PROBLEM

A circular platinum contact on n-type β-Ga₂O₃ is treated as a model Schottky diode. At temperature T = 300 K a forward voltage V = 0.60 V gives a current I = 80 nA. The contact has diameter d = 0.20 mm. The conduction band is isotropic and parabolic, with an assumed effective mass m = 0.28 m₀.

Constants:
k = 1.3806 × 10⁻²³ J/K
q = 1.6022 × 10⁻¹⁹ C
h = 6.6261 × 10⁻³⁴ J s
m₀ = 9.1094 × 10⁻³¹ kg

Conventions: q is the magnitude of the electron charge. V is positive when the metal is positive relative to the semiconductor, and I is positive when it flows from metal to semiconductor. The barrier φ is stated in volts: qφ is the energy of the barrier top above the Fermi level of the metal.

Premises:
• Electrons that cross the barrier top towards the metal have the temperature and Fermi level of the semiconductor. Those that cross the other way have the same temperature and the Fermi level of the metal.
• There is no tunnelling and no reflection at the barrier.
• φ does not depend on V, and the whole contact area carries current uniformly.
• The whole of V falls across the barrier, except in part (e).

(a) Derive the current-voltage relation and the saturation current Iₛ. Calculate the Richardson constant Aᵣ.
(b) Find Iₛ and φ.
(c) The true product AAᵣ of area and Richardson constant is f times the value used. Derive the correction to φ and evaluate it for f = 2. Which f would raise φ by 100 mV?
(d) The current in fact flows through a circle of diameter 0.16 mm. Correct φ, with Aᵣ unchanged.
(e) With the original area and Aᵣ, a series resistance takes 20 mV of the applied voltage. Correct φ and compare the size of this correction with that for f = 2.

SOLUTION

(a) Current-voltage relation

Let E₀ be the energy of the barrier top, and let Eₛ and Eₘ be the Fermi levels of semiconductor and metal. Then

E₀ − Eₘ = qφ,  Eₛ − Eₘ = qV,  so E₀ − Eₛ = q(φ − V).

At the barrier top an electron with momentum (p₁, p₂, p₃) has energy E₀ + (p₁² + p₂² + p₃²)/(2m). Axis 1 points towards the metal. With two spin states, there are 2/h³ states per unit volume of space and of momentum space. The occupation is taken as the Boltzmann factor; part (b) checks this step.

The electron flow towards the metal carries a current density of magnitude

J₊ = (2q/h³) exp[−q(φ − V)/(kT)] × ∫∫∫ (p₁/m) exp[−(p₁² + p₂² + p₃²)/(2mkT)] dp₁ dp₂ dp₃,

with p₁ from 0 to ∞, and p₂ and p₃ from −∞ to ∞. The integral splits into three factors:

normal direction: ∫ (p₁/m) exp[−p₁²/(2mkT)] dp₁ = kT
each transverse direction: ∫ exp[−p₂²/(2mkT)] dp₂ = √(2πmkT)

Their product is 2πm(kT)². Hence

J₊ = AᵣT² exp[−q(φ − V)/(kT)],  Aᵣ = 4πqmk²/h³.

The opposite flow has the same integral, but its Fermi level is Eₘ:

J₋ = AᵣT² exp[−qφ/(kT)].

The net current through the area A is A(J₊ − J₋), so

I = Iₛ {exp[qV/(kT)] − 1},  Iₛ = AAᵣT² exp[−qφ/(kT)].

Units of Aᵣ: C kg (J/K)²/(J s)³ = C kg/(J s³ K²). Since 1 J = 1 kg m²/s², this is C/(s m² K²) = A m⁻² K⁻².

For the assumed mass,

Aᵣ = 33.6 A cm⁻² K⁻².

(b) Saturation current and barrier

The thermal voltage is kT/q = 25.85 mV. The reading gives

Iₛ = I / {exp[qV/(kT)] − 1} = 6.66 × 10⁻¹⁸ A.

Taking the logarithm of the expression for Iₛ gives the barrier:

φ = (kT/q) ln(AAᵣT²/Iₛ).

The area is A = πd²/4 = 3.14 × 10⁻⁴ cm². Therefore

AAᵣT² = 951 A
ln(AAᵣT²/Iₛ) = 46.41
φ = 0.02585 V × 46.41 = 1.200 V.

The argument of the logarithm is a ratio of two currents and has no unit.

Check of the Boltzmann factor: for a state at energy ykT above the Fermi level, the Fermi occupation is 1/(eʸ + 1). The Boltzmann factor e⁻ʸ exceeds it by the relative amount e⁻ʸ. For electrons from the semiconductor, the smallest y is q(φ − V)/(kT), which gives a relative excess of at most 8.4 × 10⁻¹¹. For electrons from the metal the smallest y is qφ/(kT), which is larger, so their excess is smaller still.

(c) Error in the prefactor

Iₛ was found from I, V and T, without A or Aᵣ. It therefore stays fixed when AAᵣ is corrected to fAAᵣ:

φ_true − φ_used = (kT/q) ln(fAAᵣT²/Iₛ) − (kT/q) ln(AAᵣT²/Iₛ) = (kT/q) ln f.

For f = 2,

φ_true − φ_used = 25.85 mV × ln 2 = +17.9 mV.

The corrected barrier is 1.218 V. If the true product is half the value used, the correction has the same size and a negative sign.

To raise φ by Δ = 100 mV, the factor must be

f = exp[qΔ/(kT)] = 47.9.

For a small relative error ε in AAᵣ, ln(1 + ε) equals ε to first order. The relative change of φ is then ε kT/(qφ), with kT/(qφ) = 0.0215. The logarithm thus reduces the relative error by this factor.

φ_true − φ_used, the correction to the barrier, is plotted against f on a logarithmic axis for T = 300 K. It follows a straight line through zero at f = 1, so each doubling of f adds the same 17.9 mV. The line reaches Δ = 100 mV only at f = 47.9.

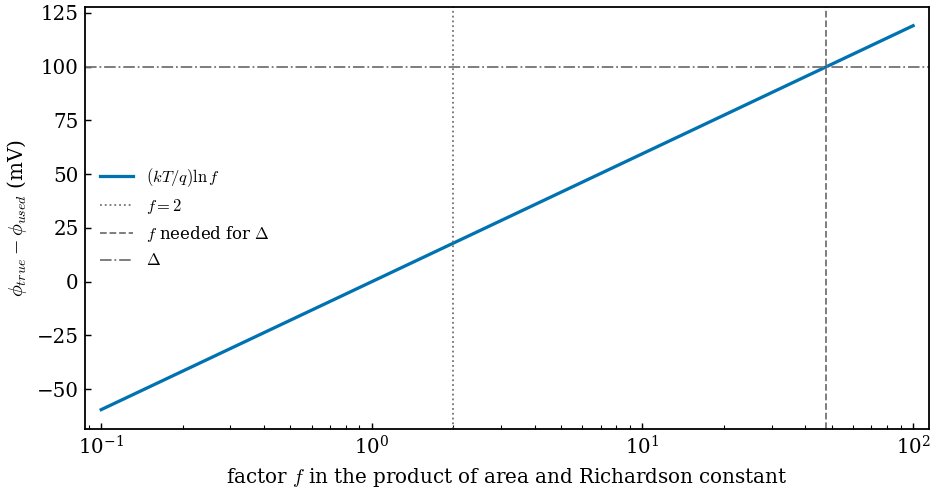

(d) Smaller current-carrying area

The area scales as the square of the diameter:

f = (0.16 mm / 0.20 mm)² = 0.640.

The correction is

(kT/q) ln f = −11.5 mV,

and the barrier becomes 1.188 V. The sign is negative because a smaller area needs a lower barrier to pass the same current.

(e) Error in the junction voltage

Let δ = 20 mV be the voltage across the series resistance. The junction voltage is V′ = V − δ = 0.580 V. At fixed I, the corrected saturation current is I/{exp[qV′/(kT)] − 1}, so

φ′ − φ = (kT/q) ln( {exp[qV′/(kT)] − 1} / {exp[qV/(kT)] − 1} ).

Taking exp[qV′/(kT)] out of the numerator and exp[qV/(kT)] out of the denominator gives

φ′ − φ = −δ + (kT/q) ln( {1 − exp[−qV′/(kT)]} / {1 − exp[−qV/(kT)]} ).

The last term is smaller than 1 nV in magnitude here. Hence

φ′ − φ = −20 mV,  φ′ = 1.180 V.

This correction is larger in magnitude than the 17.9 mV for a factor 2 in AAᵣ. The voltage error passes to the barrier almost one to one, while the prefactor error enters through its logarithm.

ANSWERS

(a) Aᵣ = 33.6 A cm⁻² K⁻²
(b) Iₛ = 6.66 × 10⁻¹⁸ A; φ = 1.200 V
(c) +17.9 mV for f = 2; f = 47.9 for +100 mV
(d) −11.5 mV
(e) −20 mV

The barrier values belong to the model diode with the assumed effective mass.